\section*{Premises and conventions}

I follow a tunnel oxide of thickness $d$ while program and erase pulses drive electrons through it. The stress creates electron traps, and the passing electrons fill them. I want the voltage drift as a function of stress time, with the charge law and the electrostatics derived from the same premises.

The clock $t$ counts pulse time alone. Each cycle has one program pulse and one erase pulse, both of duration $\tau$, so after $M$ cycles
\begin{equation}
t = 2M\tau. \label{eq:clock}
\end{equation}
I write $N(t)$ for the number of created traps per unit area and $n(t)$ for the number of those that hold an electron. Both are averages over the oxide area. My premises are these.

\begin{enumerate}
\item The oxide starts free of traps: $N(0)=0$ and $n(0)=0$.
\item During either kind of pulse, traps appear at the constant rate $g$ per unit area.
\item Each empty trap captures an electron with the constant probability $k$ per unit time. It is neutral when empty and has charge $-q$ when filled, with $q>0$.
\item A filled trap stays filled. Nothing changes between pulses or during a voltage reading.
\item Traps are created with a fixed depth profile $u(x)$, where $\int_0^d u\,dx=1$, and $k$ is the same at every depth.
\item There is no other oxide charge, and the permittivity $\varepsilon$ is uniform.
\end{enumerate}

For the reading I inject electrons from one chosen electrode, the cathode at $x=0$; the anode is at $x=d$. I adjust the voltage until the current density has a fixed reference value. The drift $\Delta V$ is the resulting increase of the oxide voltage, anode minus cathode, relative to the trap-free oxide. Potential drops inside the electrodes are taken as fixed.

\section*{What a fixed reading current holds fixed}

Let $V(x)$ be the electrostatic potential with $V(0)=0$, and let $F(x)=dV/dx$. With this sign, $F>0$ pushes electrons towards the anode. I call $F_c=F(0)$ the cathode field.

I take the reading electrons to enter at a single energy, a height $\Phi_B$ below the oxide conduction-band edge at the cathode, and I omit the image force. Suppose the traps lie at $x\ge x_a$. Between the cathode and $x_a$ there is then no charge, so $V=F_c x$ and the barrier seen by the electron is $\Phi_B-qF_cx$. It vanishes at
\begin{equation}
x_e=\frac{\Phi_B}{qF_c}. \label{eq:exit}
\end{equation}
If $x_e<x_a$, the whole barrier lies in the charge-free part. In the WKB description, the tunnelling exponent is proportional to
\begin{equation}
\int_0^{x_e}\sqrt{\Phi_B-qF_cx}\,dx=\frac{2\Phi_B^{3/2}}{3qF_c}, \label{eq:wkb}
\end{equation}
which depends on the trapped charge through $F_c$ alone. I take the current density to be a strictly increasing function of $F_c$, with the electron supply unchanged. Holding the current fixed therefore holds $F_c$ fixed.

\section*{From trapped charge to voltage}

First I need the depth profile of the filled traps. At depth $x$, the volume density $N_v$ of traps obeys $\partial N_v/\partial t=g\,u(x)$, and the density $n_v$ of filled traps obeys $\partial n_v/\partial t=k(N_v-n_v)$. Both equations are linear, both densities start at zero, and the source is proportional to $u(x)$. Hence $N_v=N(t)u(x)$ and $n_v=n(t)u(x)$: the charge grows without changing its shape.

The charge density is $-q\,n\,u(x)$, so Poisson's equation reads
\begin{equation}
\frac{d^2V}{dx^2}=\frac{q\,n\,u(x)}{\varepsilon}. \label{eq:poisson}
\end{equation}
One integration from the cathode gives
\begin{equation}
F(x)=F_c+\frac{qn}{\varepsilon}\int_0^x u(x')\,dx'. \label{eq:field}
\end{equation}
I integrate again from $0$ to $d$ and exchange the order of the two integrals. A slice of charge at $x'$ raises the field over the remaining distance $d-x'$, so
\begin{equation}
V(d)=F_cd+\frac{qn}{\varepsilon}\int_0^d(d-x')u(x')\,dx'. \label{eq:vox}
\end{equation}
With the charge centroid $\bar x=\int_0^d x\,u(x)\,dx$ and the normalization of $u$, the last integral is $d-\bar x$. The first term is the voltage of the trap-free oxide at the same current. Subtracting it leaves
\begin{equation}
\Delta V(t)=\frac{q(d-\bar x)}{\varepsilon}\,n(t). \label{eq:drift}
\end{equation}
The drift is positive: trapped electrons oppose injection, and the supply must restore the cathode field.

For a uniform band of traps between $x_a$ and $x_b$, the centroid is $\bar x=(x_a+x_b)/2$. I can check the lever arm directly. The integral in \eqref{eq:field} rises linearly from 0 to 1 across the band and stays at 1 up to the anode. Its area is $(x_b-x_a)/2+(d-x_b)=d-\bar x$, as required.

\section*{Creation and filling together}

Premise 2 gives $N=gt$. The number of empty traps is $N-n$, so premises 3 and 4 give
\begin{equation}
\frac{dn}{dt}=k(gt-n),\qquad n(0)=0. \label{eq:rate}
\end{equation}
I bring $kn$ to the left and multiply by $e^{kt}$, which turns the left side into a total derivative:
\begin{equation}
\frac{d}{dt}\left(n\,e^{kt}\right)=kgt\,e^{kt}. \label{eq:factor}
\end{equation}
Integrating from 0 to $t$, with one integration by parts on the right, I get
\begin{equation}
n\,e^{kt}=g\left[t\,e^{kt}-\frac{e^{kt}-1}{k}\right]. \label{eq:parts}
\end{equation}
Division by $e^{kt}$ yields the filled-trap density
\begin{equation}
n(t)=gt-\frac{g}{k}\left(1-e^{-kt}\right). \label{eq:n}
\end{equation}

A second route counts traps by their date of birth. A trap created at time $s$ has been exposed for $t-s$ and is filled with probability $1-e^{-k(t-s)}$. In the interval $ds$, $g\,ds$ traps per unit area are born, hence
\begin{equation}
n(t)=\int_0^t g\left[1-e^{-k(t-s)}\right]ds, \label{eq:birth}
\end{equation}
and this integral reproduces \eqref{eq:n}. The subtracted term in \eqref{eq:n} is the density of traps still empty,
\begin{equation}
N-n=\frac{g}{k}\left(1-e^{-kt}\right). \label{eq:empty}
\end{equation}
It rises towards $g/k$, where filling balances creation.

Now I insert \eqref{eq:n} into \eqref{eq:drift}. With the scaled time $\theta=kt$ and the voltage scale $V_s$, the drift is
\begin{equation}
\Delta V=V_s\,y(\theta),\qquad V_s=\frac{qg(d-\bar x)}{\varepsilon k},\qquad y(\theta)=\theta-1+e^{-\theta}. \label{eq:main}
\end{equation}

\section*{Early and late drift, with bounds}

For $v\ge0$ I have $1-v\le e^{-v}\le1$. Integrating from 0 to $u$ gives $u-u^2/2\le1-e^{-u}\le u$. The middle expression is $y'(u)$ and $y(0)=0$, so a second integration gives
\begin{equation}
\frac{\theta^2}{2}-\frac{\theta^3}{6}\le y(\theta)\le\frac{\theta^2}{2}. \label{eq:early}
\end{equation}
For $kt\ll1$ the charge therefore grows as $n\simeq gkt^2/2$. This parabola overestimates the charge, by at most the fraction $\theta/3$ of its own value. One power of $t$ comes from the growing number of traps, the other from the growing time each has had to fill.

At late times \eqref{eq:main} gives directly
\begin{equation}
y(\theta)-(\theta-1)=e^{-\theta}. \label{eq:late}
\end{equation}
For $kt\gg1$ the charge approaches the line $n\simeq g(t-1/k)$ from above. The line meets the time axis at $t=1/k$, which is the mean waiting time of an empty trap, $\int_0^\infty s\,k\,e^{-ks}\,ds=1/k$. Creation sets the slope, and filling sets the delay.

\section*{How steep the drift can be}

On a log-log plot the local slope is
\begin{equation}
m(\theta)=\frac{d\ln\Delta V}{d\ln t}=\frac{\theta\,y'(\theta)}{y(\theta)}=\frac{\theta(1-e^{-\theta})}{\theta-1+e^{-\theta}}. \label{eq:slope}
\end{equation}
I can bound it for every $\theta>0$. First,
\begin{equation}
\theta y'-y=1-(1+\theta)e^{-\theta}>0, \label{eq:lower}
\end{equation}
because $e^\theta>1+\theta$. Since $y>0$, this means $m>1$. Next I set $h=2y-\theta y'$. Then $h(0)=0$, and differentiation gives
\begin{equation}
h'(\theta)=1-(1+\theta)e^{-\theta}>0. \label{eq:upper}
\end{equation}
So $h>0$ and $m<2$. Integrating $1<m<2$ over $\ln t$ between two times $t_1<t_2$ yields
\begin{equation}
\frac{t_2}{t_1}<\frac{\Delta V(t_2)}{\Delta V(t_1)}<\left(\frac{t_2}{t_1}\right)^2. \label{eq:bracket}
\end{equation}
One reading thus brackets every later reading within these premises, even when $g$ and $k$ are unknown.

\section*{Time to a chosen drift}

Let the allowed drift be $\Delta V_*$ and set $c=\Delta V_*/V_s>0$. The scaled lifetime $\theta_*$ solves $\theta_*-1+e^{-\theta_*}=c$. I put $z=\theta_*-1-c$. The equation then says $z=-e^{-\theta_*}=-e^{-(1+c)}e^{-z}$, or
\begin{equation}
z\,e^z=-e^{-(1+c)}. \label{eq:lambert}
\end{equation}
Since $\theta_*>0$, $z$ lies between $-1$ and 0. This selects the principal branch $W_0$ of the Lambert function, and
\begin{equation}
\theta_*=1+c+W_0\!\left(-e^{-(1+c)}\right),\qquad M_*=\frac{\theta_*}{2k\tau}. \label{eq:life}
\end{equation}
The bounds on $y$ also bracket the lifetime. From $y<\theta^2/2$ and $y>\theta-1$, both valid for $\theta>0$,
\begin{equation}
\sqrt{2c}<\theta_*<1+c. \label{eq:lifebound}
\end{equation}
The early parabola predicts too short a life, the late line too long a one.

\section*{Illustration: a cycled tunnel oxide}

I take a model oxide with $d=$ 7 nm and pulses of $\tau=$ 0.0001 s. I assume a relative permittivity of 3.9, a creation rate $g=$ 5 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$ and a filling rate $k=$ 0.2 $\mathrm{s^{-1}}$. The traps occupy an assumed uniform band from $x_a=$ 3 nm to $x_b=$ 4 nm. For the reading I assume $\Phi_B=$ 3 eV and $F_c=$ 1.1 V/nm. The results below belong to this model.

The tunnelling exit \eqref{eq:exit} is at 2.73 nm, before the trap band begins, so the fixed-field argument applies. The trap-free reading voltage is $F_cd=$ 7.70 V. The centroid is at 3.50 nm, and \eqref{eq:main} gives the voltage scale $V_s=$ 0.0406 V. I evaluate the drift at two cycle counts:

\begin{center}
\begin{tabular}{lll}
Cycles $M$ & 10000 & 100000 \\
Pulse time $t$ (s) & 2 & 20 \\
Scaled time $\theta$ & 0.400 & 4 \\
Created traps $N$ ($\mathrm{cm^{-2}}$) & 1.00 × 10¹¹ & 1.00 × 10¹² \\
Filled traps $n$ ($\mathrm{cm^{-2}}$) & 1.76 × 10¹⁰ & 7.55 × 10¹¹ \\
Drift $\Delta V$ (V) & 0.00285 & 0.123 \\
\end{tabular}
\end{center}

At the first count, the early parabola gives 0.00325 V, above the full result as \eqref{eq:early} requires. At the second, the late line gives 0.122 V, below the full result as \eqref{eq:late} requires. From the first reading alone, \eqref{eq:bracket} places the second between 0.0285 V and 0.285 V, and the computed drift falls inside.

For an allowed drift of 0.1 V, I find $c=$ 2.46 and $\theta_*=$ 3.43. The model therefore reaches the limit after $M_*=$ 8.58 × 10⁴ cycles. The parabola alone would put the limit at 5.55 × 10⁴ cycles and the line alone at 8.66 × 10⁴ cycles, on either side of the full answer.

The plot below shows the drift against the cycle count, with the early parabola and the late line, for fixed $g=$ 5 × 10¹⁰ $\mathrm{cm^{-2}\,s^{-1}}$, $k=$ 0.2 $\mathrm{s^{-1}}$ and $\tau=$ 0.0001 s and the same oxide and trap band. The full curve leaves the parabola and settles onto the line from above. At the allowed drift of 0.1 V it has nearly merged with the line, while the parabola has crossed that level much earlier.

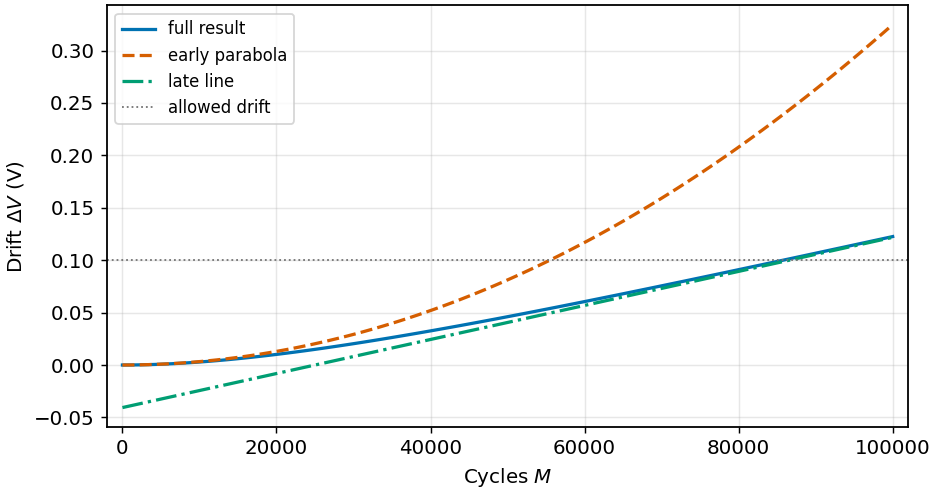

